Dear colleague,

The hyperfine splittings of your ns series are tied to its level spacings: the spacing of neighbouring levels fixes the probability density of the valence electron at the nucleus, and that density fixes the contact hyperfine constant. Here is the derivation, first for a general one-valence-electron atom and then with numbers for a model of ³⁹K at n = 10.

1. Conventions and premises

I use atomic units (ħ = mₑ = e = 4πε₀ = 1) until the magnetic interaction enters. Energies are counted from the ionisation limit. Z is the nuclear charge and Zc the charge of the ionic core, so Zc = 1 for a neutral atom. The effective quantum number ν and the quantum defect δ are defined by

E = −Zc²/(2ν²),  ν = n − δ(n).   (1)

The premises are these.

(a) The valence electron is non-relativistic and moves in a central, energy-independent potential V(r). The nucleus is a fixed point. V(r) tends to −Z/r at the nucleus and equals −Zc/r outside the core.

(b) For an ns state the classically allowed region runs from r = 0 to one outer turning point r_t. There is an interval of r in which Zr ≫ 1, while from the nucleus out to this interval E − V(r) may be replaced by Z/r. I call it the matching interval.

(c) From the matching interval outwards the leading WKB form holds, with the standard linear connection at r_t. In the normalisation integral, the WKB form is used from 0 to r_t, the tail beyond r_t is dropped, and the rapidly oscillating part of the squared wave is dropped.

(d) The smooth function E(n) given by the WKB quantisation condition is identified with the smooth curve (1) through the levels.

Write the ns wave function as ψ(r) = u(r)/(r√(4π)), with u(0) = 0 and ∫u² dr = 1. Near the nucleus u(r) = u′(0) r, hence

|ψ(0)|² = u′(0)²/(4π).   (2)

The radial equation is

u″ + k²u = 0,  k² = 2[E − V(r)].   (3)

The task is to find the slope u′(0) of a normalised solution.

2. The wave near the nucleus

Inside the matching interval premise (b) turns (3) into u″ + (2Z/r)u = 0. Introduce z = √(8Zr), so that dz/dr = 4Z/z, and set u = z f(z). Two differentiations give

u″ = (16Z²/z)(f″ + f′/z − f/z²),  (2Z/r)u = (16Z²/z) f.

Their sum vanishes if f″ + f′/z + (1 − 1/z²)f = 0, which is Bessel's equation of order 1. Its second solution Y₁ behaves as 1/z at small z and would leave u(0) different from zero. The boundary condition therefore selects J₁, and with a constant B

u = B √r J₁(√(8Zr)).   (4)

At small z, J₁(z) = z/2 to leading order. Thus u = B√(2Z) r, and

u′(0)² = 2Z B².   (5)

At large z, J₁(z) approaches √(2/(πz)) sin(z − π/4). In this region k = √(2Z/r), and the phase accumulated from the nucleus is

S(r) = ∫₀^r k dr′ = 2√(2Zr) = z.

The amplitude in (4) becomes

B √r √(2/π) (8Zr)^(−1/4) = (B/√π) (r/(2Z))^(1/4) = (B/√π) k^(−1/2).

So in the matching interval

u = C k^(−1/2) sin(S − π/4),  B² = πC².   (6)

This is a WKB wave. By premise (c) it continues outwards with the same C and with k taken from the full potential.

The step from (4) to (6) replaces the Bessel solution by a WKB wave; both are plotted against z for the same B, with u multiplied by √(8Z)/B so that the curves hold for every Z. Close to the nucleus they differ, and the WKB form even turns negative there, but as z grows they draw together in both amplitude and phase.

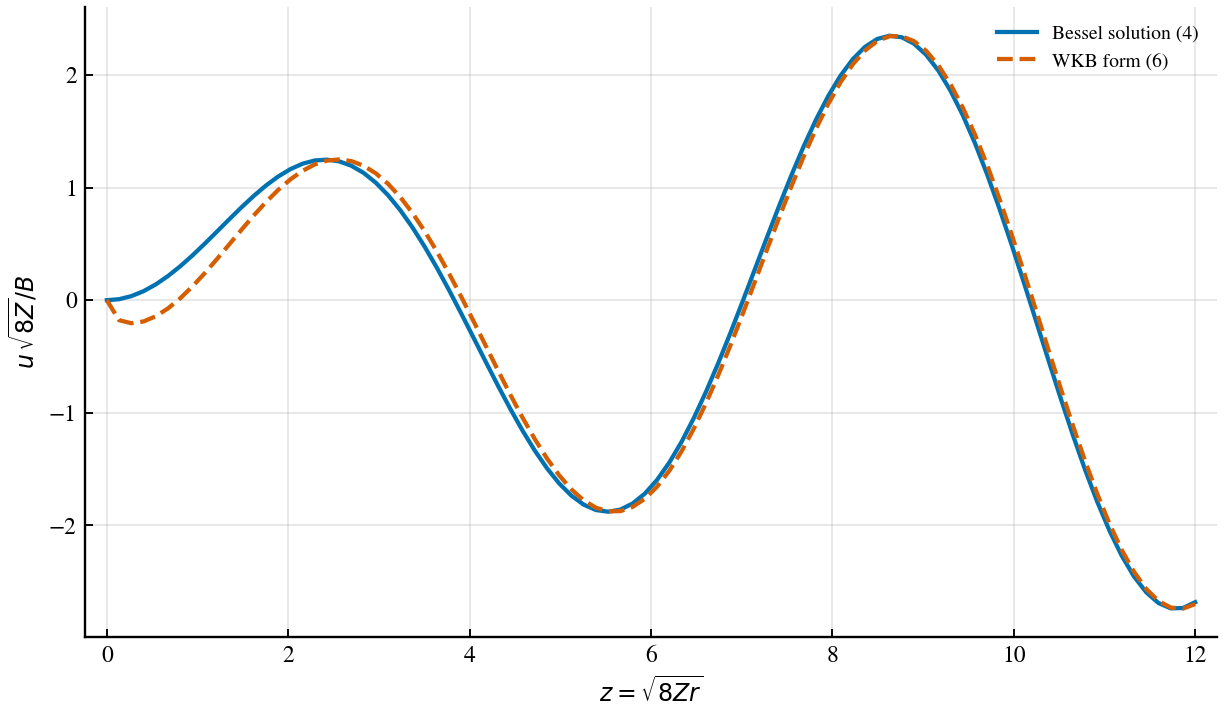

3. Quantisation

Let T(E) = ∫₀^{r_t} k dr be the total phase. The solution that decays beyond the turning point has, inside it, the WKB form

u = C′ k^(−1/2) sin(T − S + π/4).

For this to be the same function of S as (6), the two phases must add up to a multiple of π. Their sum is T, so

T(E) = nπ,  n = 1, 2, 3, …   (7)

The nodes of u at r > 0 are numbered by S − π/4 = jπ with j = 1, …, n − 1. The value j = 0 gives no node: S = π/4 lies in the region where (4) applies, and the first positive zero of J₁(z) is the one near z = 5π/4, which belongs to j = 1. An ns orbital has n − 1 radial nodes, so the integer in (7) is the principal quantum number, with the s levels of the core included in the count.

Now let n vary continuously in (7). Equation (3) gives dk/dE = 1/k. The derivative of the upper limit r_t contributes nothing, because k vanishes there. Hence

∫₀^{r_t} dr/k = dT/dE = π dn/dE.   (8)

4. Normalisation

In u² = (C²/k) sin²(S − π/4), replace sin² by its mean value 1/2, as premise (c) allows. With (8),

1 = (C²/2) ∫₀^{r_t} dr/k = (C²/2) π dn/dE,

and therefore

C² = (2/π) dE/dn.   (9)

The chain (5), (6), (9) gives u′(0)² = 2Z · π · (2/π) dE/dn = 4Z dE/dn. Inserted in (2), this is

|ψ_ns(0)|² = (Z/π) dE/dn.   (10)

The two factors have separate origins. Z comes from the steep Coulomb field at the nucleus, which sets the ratio of slope to amplitude. The spacing dE/dn comes from the time the electron spends on the whole orbit: ∫dr/k is the travel time from nucleus to turning point, and a longer journey leaves less density at the nucleus.

It remains to differentiate (1). Since dν/dn = 1 − dδ/dn,

dE/dn = (Zc²/ν³)(1 − dδ/dn),   (11)

and (10) becomes the Fermi–Segrè formula

|ψ_ns(0)|² = Z Zc² (1 − dδ/dn)/(πν³)  in units of a₀⁻³.   (12)

5. Two checks on the density

First take the bare Coulomb potential V = −Z/r. With E = −Z²/(2n²) the turning point is r_t = 2n²/Z. The substitution r = r_t sin²θ gives k = (Z/n) cot θ and

T = 4n ∫₀^{π/2} cos²θ dθ = nπ,

in agreement with (7). Here Zc = Z and δ = 0, so (12) reads Z³/(πn³). This is the density of the hydrogen-like ns state obtained from its Laguerre wave function.

That check cannot separate Z from Zc. A screened potential tests (10) more sharply. Take

V(r) = −Za/(exp(ar) − 1),  0 < a < 2Z,

which tends to −Z/r at the nucleus and falls off exponentially. Put E = −κ²/2 and K² = κ² + 2Za. Then k² = 2Za/(exp(ar) − 1) − κ², which can be solved for the radius:

exp(ar) = (k² + K²)/(k² + κ²).

Use k as the integration variable. It runs from infinity at the nucleus to zero at r_t, and

T = (2/a) ∫₀^∞ [K²/(k² + K²) − κ²/(k² + κ²)] dk = π(K − κ)/a.

Setting T = nπ gives K = κ + na. Squaring this and using K² − κ² = 2Za, one finds

κ = Z/n − na/2,  dE/dn = −κ dκ/dn = (Z/n − na/2)(Z/n² + a/2).

At n = 1 this is dE/dn = Z² − a²/4, so (10) predicts u′(0)² = 4Z dE/dn = Z(4Z² − a²).

The lowest state can also be written down directly. With κ = Z − a/2, the function

u = N exp(−κr)[1 − exp(−ar)]

satisfies (3), because

u″ − κ²u = −N a(2κ + a) exp(−(κ + a)r),  2κ + a = 2Z,

and the right-hand side equals −2Za u/(exp(ar) − 1). Its normalisation is

1/N² = 1/(2Z − a) − 1/Z + 1/(2Z + a) = a²/[Z(4Z² − a²)].

The slope at the nucleus is u′(0) = Na, so u′(0)² = Z(4Z² − a²). This equals the prediction of (10), with the screening included.

6. From density to hyperfine constant

Treat the nucleus as a point magnetic dipole μ_I = g_I μ_N I, where the spin I is counted in units of ħ and μ_N is the nuclear magneton. To find the field at the dipole itself, begin with a small uniformly magnetised sphere of the same moment. Its interior field is (2/3)μ₀M, and integrated over the sphere this gives (2/3)μ₀μ_I. Outside the sphere the dipole field averages to zero over every concentric spherical surface. Let the sphere shrink to a point. An isotropic electron density then feels the effective field

B = (2/3) μ₀ μ_I |ψ(0)|².

An s state has such a density, and since l = 0 it has no orbital magnetic interaction either. The electron moment is −2μ_B S if its g factor is taken as 2. The energy −μ_S·B then has the form A I·S, with

A_ns = (4/3) μ₀ μ_B μ_N g_I |ψ_ns(0)|²,   (13)

where |ψ(0)|² is now in SI units. The further premises of this step are first-order perturbation theory and a core that carries no spin density of its own.

To insert (12), divide it by a₀³. The magnetic prefactor follows from μ_B = eħ/(2mₑ) and μ_N = (mₑ/m_p) μ_B:

μ₀ μ_B μ_N/a₀³ = π α² (mₑ/m_p) E_h,

where α is the fine-structure constant, m_p the proton mass and E_h the hartree. The result is

A_ns = (4/3) α² (mₑ/m_p) g_I Z Zc² E_h (1 − dδ/dn)/ν³.   (14)

Everything except the last fraction is the same for all members of the series. The scaling law is therefore

A_ns ν³/(1 − dδ/dn) = constant along the series.   (15)

If δ does not depend on n, this reduces to A_ns ν³ = constant. For a quantum defect of the Ritz form

δ(n) = δ₀ + δ₂/(n − δ₀)²   (16)

one has

1 − dδ/dn = 1 + 2δ₂/(n − δ₀)³.   (17)

The product A_ns ν³ then varies slightly with n and tends to the constant of (15) as n grows. For two levels n and m of one series, (15) gives

A_n/A_m = (ν_m/ν_n)³ (1 − dδ/dn)_n/(1 − dδ/dn)_m,   (18)

from which g_I and Z have dropped out. Your term energies alone predict this ratio.

The splitting you would read off a spectrum follows from the total angular momentum F = I ± 1/2. From

I·S = [F(F + 1) − I(I + 1) − 3/4]/2

the two levels lie at A I/2 and −A(I + 1)/2, so their separation is

ΔE = (I + 1/2) A.   (19)

7. Numbers for a model of ³⁹K at n = 10

Take a neutral atom with the nuclear charge of potassium, Z = 19, and Zc = 1. The remaining parameters are assumed, round values: δ₀ = 2.2, δ₂ = 0.15, g_I = 0.25 and nuclear spin I = 3/2. The results below belong to this model.

From (16), δ(10) = 2.2025 and ν = 7.7975. From (17), 1 − dδ/dn exceeds 1 by 6.32 × 10⁻⁴. Equation (11) gives the local level spacing

dE/dn = 57.4 meV,

and (12) gives the density at the nucleus

|ψ₁₀ₛ(0)|² = 0.0128 a₀⁻³.

Equation (14) then yields, as a frequency,

A₁₀ₛ/h = 2.55 MHz,

and by (19) the F = 1 and F = 2 levels are separated by

ΔE/h = 5.10 MHz.

For the next member of the series, (18) gives A₁₁ₛ/A₁₀ₛ = 0.696, hence A₁₁ₛ/h = 1.78 MHz.